Dear colleague,

The n-type aperture between your two source-connected p layers pinches off when its local potential, measured from the source, reaches

$$V_p=\frac{qNa^2}{8\varepsilon}-V_{bi}.$$

Here $a$ is the full width of the aperture, $N$ its net density of ionised donors, $\varepsilon$ the permittivity along the width, $V_{bi}$ the built-in potential of the p–n junction and $q>0$ the elementary charge. I derive this twice below. The first route integrates Poisson's equation inward from the junctions until two depletion layers meet. The second starts from an aperture without electrons and asks whether letting some in would lower the free energy.

## Geometry and conventions

Let $x$ run across the aperture, with the junctions at $x=\pm a/2$ and the midplane at $x=0$. The current flows along $y$, and the stripe is long along $z$. Near the section considered, all quantities vary with $x$ alone.

Two potentials have to be kept apart.

- The **local potential** $V$ describes the electrons' electrochemical potential, which is $-qV$ relative to the Fermi level of the source. It is constant across the width. A positive $V$ reverse-biases both junctions.
- The **electrostatic potential** $\phi(x)$ is measured from the neutral p layers.

The p layers are tied to the source, so their Fermi level stays at zero. At $V=0$ a neutral n region lies at $\phi=V_{bi}$, by the definition of the built-in potential. Raising $V$ lowers the electron electrochemical potential by $qV$, and a neutral region of unchanged density follows it. Neutral n material therefore sits at

$$\phi=\Phi,\qquad \Phi\equiv V+V_{bi}.$$

I take $\Phi>0$. The p layers are doped so heavily that the potential drop inside them is set to zero, which gives the boundary conditions $\phi(\pm a/2)=0$. The drop is restored near the end of this letter.

For the numbers I take the aperture and the p layers to be wurtzite GaN, and orient the stripe so that its width lies along the crystal's $c$ axis and the current flows perpendicular to it. The lateral field then calls for the static dielectric constant parallel to $c$, whose compiled value for wurtzite GaN is 10.4 at 300 K (Ioffe Institute). In an aperture grown along $c$, with the current along $c$, the lateral field is perpendicular to that axis. The same formula then holds with the perpendicular permittivity.

The spontaneous polarisation is taken to be the same in the n and p material, and the strain to be uniform. The polarisation then has no divergence at the junctions and adds no sheet charge there.

## First route: two depletion layers that meet

This route takes the electron density to be either zero or $N$. Next to each junction lies a layer of width $W$ that is empty of electrons and carries the charge density $qN$. Between the two layers lies a neutral core without lateral field.

Let $s$ be the distance from the left junction into the aperture. In the depleted layer Poisson's equation reads

$$\frac{d^2\phi}{ds^2}=-\frac{qN}{\varepsilon},\qquad 0<s<W.$$

The field vanishes at the edge of the core, so $d\phi/ds=0$ at $s=W$. One integration gives

$$\frac{d\phi}{ds}=\frac{qN}{\varepsilon}(W-s).$$

A second integration, with $\phi=0$ at $s=0$, gives

$$\phi(s)=\frac{qN}{\varepsilon}\left(Ws-\frac{s^2}{2}\right).$$

At $s=W$ the potential must equal that of the neutral core:

$$\frac{qNW^2}{2\varepsilon}=V+V_{bi},
\qquad
W=\sqrt{\frac{2\varepsilon(V+V_{bi})}{qN}}.$$

By symmetry the right junction has a layer of the same width. The conducting core that remains has the width

$$w(V)=a-2W=a-2\sqrt{\frac{2\varepsilon(V+V_{bi})}{qN}}.$$

Since $W$ grows with $V$, the core shrinks steadily and vanishes when $W=a/2$. Putting this into the condition for the potential gives

$$V_p+V_{bi}=\frac{qN}{2\varepsilon}\left(\frac a2\right)^2=\frac{qNa^2}{8\varepsilon},$$

which is the stated result. The factor 8 is a 2 from the double integration times a 4 from the square of the half-width.

It is convenient to name the total electrostatic drop at pinch-off,

$$V_0\equiv\frac{qNa^2}{8\varepsilon},
\qquad\text{so that}\qquad
w(V)=a\left(1-\sqrt{\frac{V+V_{bi}}{V_0}}\right).$$

## Second route: does an empty aperture admit electrons?

This route presumes neither a depletion edge nor a neutral core. The electron density $n(x)$ may be any non-negative function, and the free energy decides which one occurs.

**Potential of one charged sheet.** The p layers act as two grounded plates. Put a sheet of unit charge per area at $x'$ between them. The potential is linear on either side of the sheet and zero at both plates. Let its value at the sheet be $g$. The slopes are $g/(a/2+x')$ on the left and $-g/(a/2-x')$ on the right, and Gauss's law requires the slope to drop by $1/\varepsilon$:

$$\frac{g}{a/2+x'}+\frac{g}{a/2-x'}=\frac1\varepsilon
\quad\Rightarrow\quad
g=\frac{(a/2+x')(a/2-x')}{\varepsilon a}.$$

The potential at any $x$ is therefore

$$G(x,x')=\frac{(a/2+x_<)(a/2-x_>)}{\varepsilon a},$$

where $x_<$ and $x_>$ are the smaller and the larger of $x$ and $x'$. This function is symmetric in its arguments and nowhere negative. A charge density $\rho$ produces $\phi(x)=\int G(x,x')\rho(x')\,dx'$, with integrals over the width of the aperture.

**Free energy.** With $\rho=q(N-n)$ and both plates at zero potential, the electrostatic energy per area is $\frac12\int\rho\phi\,dx$. Each electron also carries a non-electrostatic free energy $u_0$, taken as constant at its value for the density $N$. In neutral material the total must equal the electrochemical potential, $u_0-q\Phi=-qV$, hence $u_0=qV_{bi}$. Taking an electron from a reservoir at $-qV$ thus contributes $u_0+qV=q\Phi$, apart from the electrostatic energy already counted. The quantity to be minimised is

$$\Omega[n]=\frac12\int\rho\,\phi\,dx+q\Phi\int n\,dx,\qquad n\ge0.$$

**Comparison with the empty aperture.** Let $\phi_0$ be the potential of the donors alone:

$$\phi_0(x)=qN\int_{-a/2}^{a/2}G(x,x')\,dx'=\frac{qN}{2\varepsilon}\left(\frac{a^2}{4}-x^2\right).$$

Insert $\rho=q(N-n)$ into $\Omega$ and subtract the value for $n=0$. By the symmetry of $G$ the two cross terms are equal, and

$$\Omega[n]-\Omega[0]=q\int n\,(\Phi-\phi_0)\,dx+\frac{q^2}{2}\iint n(x)\,G(x,x')\,n(x')\,dx\,dx'.$$

The second term is non-negative because $n$ and $G$ are. The sign of the first depends on how $\Phi$ compares with the largest value of $\phi_0$. That value occurs at the midplane, where superposition of the donor sheets gives

$$\phi_0(0)=2qN\int_0^{a/2}\frac{a/2-x'}{2\varepsilon}\,dx'=\frac{qNa^2}{8\varepsilon}=V_0.$$

There are two cases.

1. **$\Phi\ge V_0$.** Then $\Phi-\phi_0(x)\ge0$ everywhere. Every admissible electron density gives $\Omega[n]\ge\Omega[0]$, so the empty aperture is the minimum and the aperture is pinched off.
2. **$\Phi<V_0$.** Place a trial sheet of $\nu$ electrons per area at the midplane. Since $G(0,0)=a/(4\varepsilon)$, the free energy changes by

$$\Delta\Omega=-q\nu(V_0-\Phi)+\frac{q^2\nu^2a}{8\varepsilon}.$$

This is negative for $0<\nu<8\varepsilon(V_0-\Phi)/(qa)$. A sufficiently narrow layer of finite density has the same sign, because $\phi_0$ and $G$ are continuous. The empty aperture is then not the minimum, and electrons enter.

The boundary between the cases is $\Phi=V_0$, that is, $V_p=V_0-V_{bi}$, as before.

This route also describes the blocked state. For $V>V_p$, the first electron placed at the midplane costs the free energy $q(\Phi-V_0)=q(V-V_p)$. Within the one-dimensional model the barrier therefore rises one for one with the local potential beyond pinch-off.

## Where the two routes meet

Below pinch-off, the minimum of $\Omega$ has to reproduce the neutral core of the first route. Take that route's density: $n=N$ in the core and $n=0$ in the layers. Its potential equals $\Phi$ in the core and lies below $\Phi$ in the layers. Now change the density by $\eta(x)$, keeping $n+\eta\ge0$. The free energy changes by

$$q\int(\Phi-\phi)\,\eta\,dx+\frac{q^2}{2}\iint\eta\,G\,\eta\,dx\,dx'.$$

In the core the first integrand vanishes. In the layers $\eta$ cannot be negative, because no electrons are there to remove, so the first term is non-negative. The second term is the field energy of the charge density $q\eta$ between grounded plates, and is non-negative too. The sharp depletion edge, a premise of the first route, is thus a result of the second.

## Your aperture in numbers

The width is 2000 nm and the doping 5 × 10¹⁶ cm$^{-3}$. For the built-in potential I use an assumed value of 3.2 V. With the Fermi level inside the gap on both sides, $qV_{bi}$ is the gap minus two positive energies. The assumed value respects this bound, since the compiled gap of wurtzite GaN at 300 K is 3.44 eV (Wing 2021). The voltages that follow belong to this model aperture.

The electrostatic drop at pinch-off is

$$V_0=43.5\ \text{V},$$

and the local potential at pinch-off is

$$V_p=40.3\ \text{V}.$$

On the way there, the core narrows as follows.

| Local potential $V$ (V) | Depletion width per side $W$ (nm) | Open width $w$ (nm) |
|---|---|---|
| 0 | 271 | 1460 |
| 10 | 551 | 898 |
| 20 | 730 | 539 |
| 30 | 874 | 253 |

The lateral field is largest at the junctions. Setting $s=0$ and $W=a/2$ in the first route gives $qNa/(2\varepsilon)$ at pinch-off, or 8.70 × 10⁵ V/cm.

A positive $V_p$ requires $V_0>V_{bi}$, hence

$$a>a_0=\sqrt{\frac{8\varepsilon V_{bi}}{qN}}.$$

Here $a_0$ is 542 nm. Your aperture is wider and conducts at $V=0$. One narrower than $a_0$, with the same doping, would already be pinched off there.

The plot below shows the first route's potential across your aperture at several local potentials, with $a$ = 2000 nm, $N$ = 5 × 10¹⁶ cm$^{-3}$ and $V_{bi}$ = 3.2 V held fixed. The flat part of each curve is the neutral core, which rises and narrows as $V$ grows. At $V=V_p$ it has shrunk to the midplane, where the two depletion layers meet.

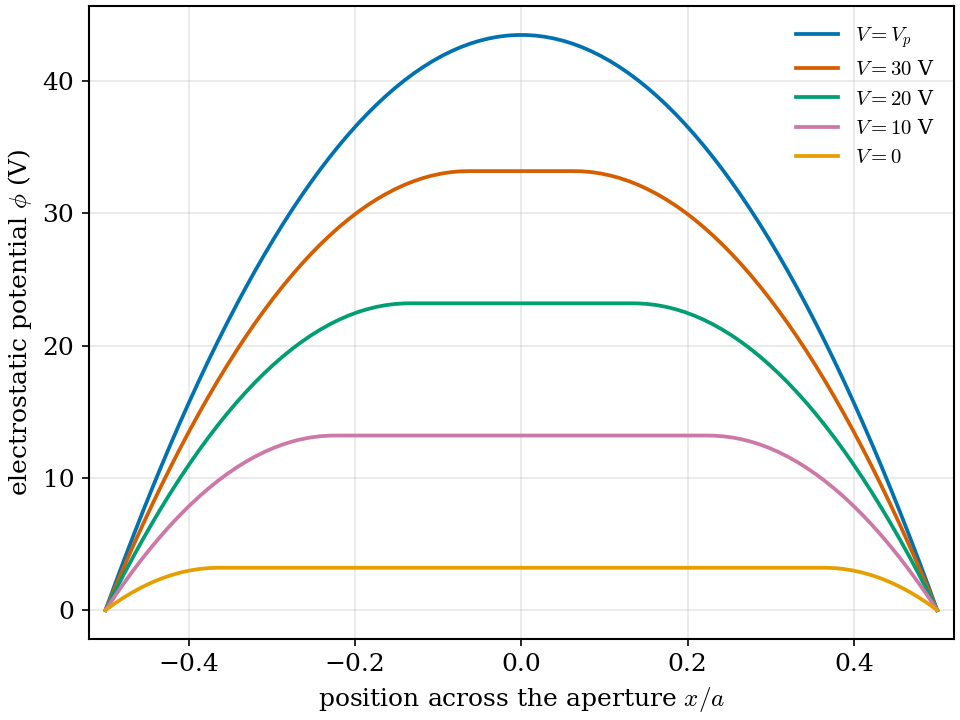

## What to watch in the measurement

**Reference of the voltage.** $V$ is the local potential in the aperture. The drain voltage equals $V$ plus the drop between that section and the drain terminal, so this drop has to be subtracted before a measured voltage is compared with $V_p$. If the p layers sit at a voltage $V_B$ relative to the source instead of at zero, the junction drop becomes $V-V_B+V_{bi}$. The pinch-off potential then shifts to $V_p+V_B$.

**Width.** Widening the aperture by $\delta$ raises $V_p$ by $qN(2a\delta+\delta^2)/(8\varepsilon)$. For $\delta$ = 100 nm this is 4.46 V.

**Trapped charge.** $N$ is the net fixed charge density divided by $q$. If uniformly distributed traps hold negative charge and reduce $N$ by a fraction $f$, then $V_p$ falls by $fV_0$ at fixed $V_{bi}$.

**Two widths on one wafer.** If apertures of widths $a_1$ and $a_2$ share $N$, $\varepsilon$ and $V_{bi}$, subtracting their pinch-off potentials removes the built-in potential:

$$N=\frac{8\varepsilon\,(V_{p1}-V_{p2})}{q\,(a_1^2-a_2^2)}.$$

For a second aperture of 1500 nm the model predicts $V_p$ = 21.3 V. Plotted against $a^2$, the pinch-off potentials fall on a line of slope $qN/(8\varepsilon)$ that meets the vertical axis at $-V_{bi}$.

## What each route assumes

**Both routes** use these premises:

- Fields and densities vary across the width alone, so the field along the current does not enter Poisson's equation.
- $N$ and $\varepsilon$ are uniform, and the donors and traps keep their charge as $V$ changes.
- Holes inside the aperture are left out.
- The electron electrochemical potential is constant across the width.
- The p layers are at source potential and take up no potential drop.

**The first route** adds that the electron density is either $N$ or zero, with a sharp edge between, and that the core is free of lateral field. It defines pinch-off as the vanishing of this core.

**The second route** leaves the shape of $n(x)$ free. It adds that the electrons exchange freely with a reservoir at $-qV$, and that their non-electrostatic free energy per electron does not depend on density. The second premise removes the thermal tail of the electron distribution. This route defines pinch-off as the point where the empty aperture becomes the state of lowest free energy.

The last shared premise can be relaxed within the first route. Let the p layers have a finite net density $N_A$ of ionised acceptors and the same permittivity. Charge balance gives each a depletion width $W_A=NW/N_A$, and the drop there, $qN_AW_A^2/(2\varepsilon)$, adds to the one in the aperture:

$$V+V_{bi}=\frac{qNW^2}{2\varepsilon}\left(1+\frac{N}{N_A}\right).$$

Setting $W=a/2$ yields

$$V_p=\frac{qNa^2}{8\varepsilon}\left(1+\frac{N}{N_A}\right)-V_{bi}.$$

With an assumed $N_A$ of 10¹⁹ cm$^{-3}$ and $V_{bi}$ held fixed, the correction raises $V_p$ by 0.217 V. Each p layer must then be wider than the 5 nm that it depletes at pinch-off. As $N/N_A\to0$ the correction vanishes, and the formula at the head of this letter returns.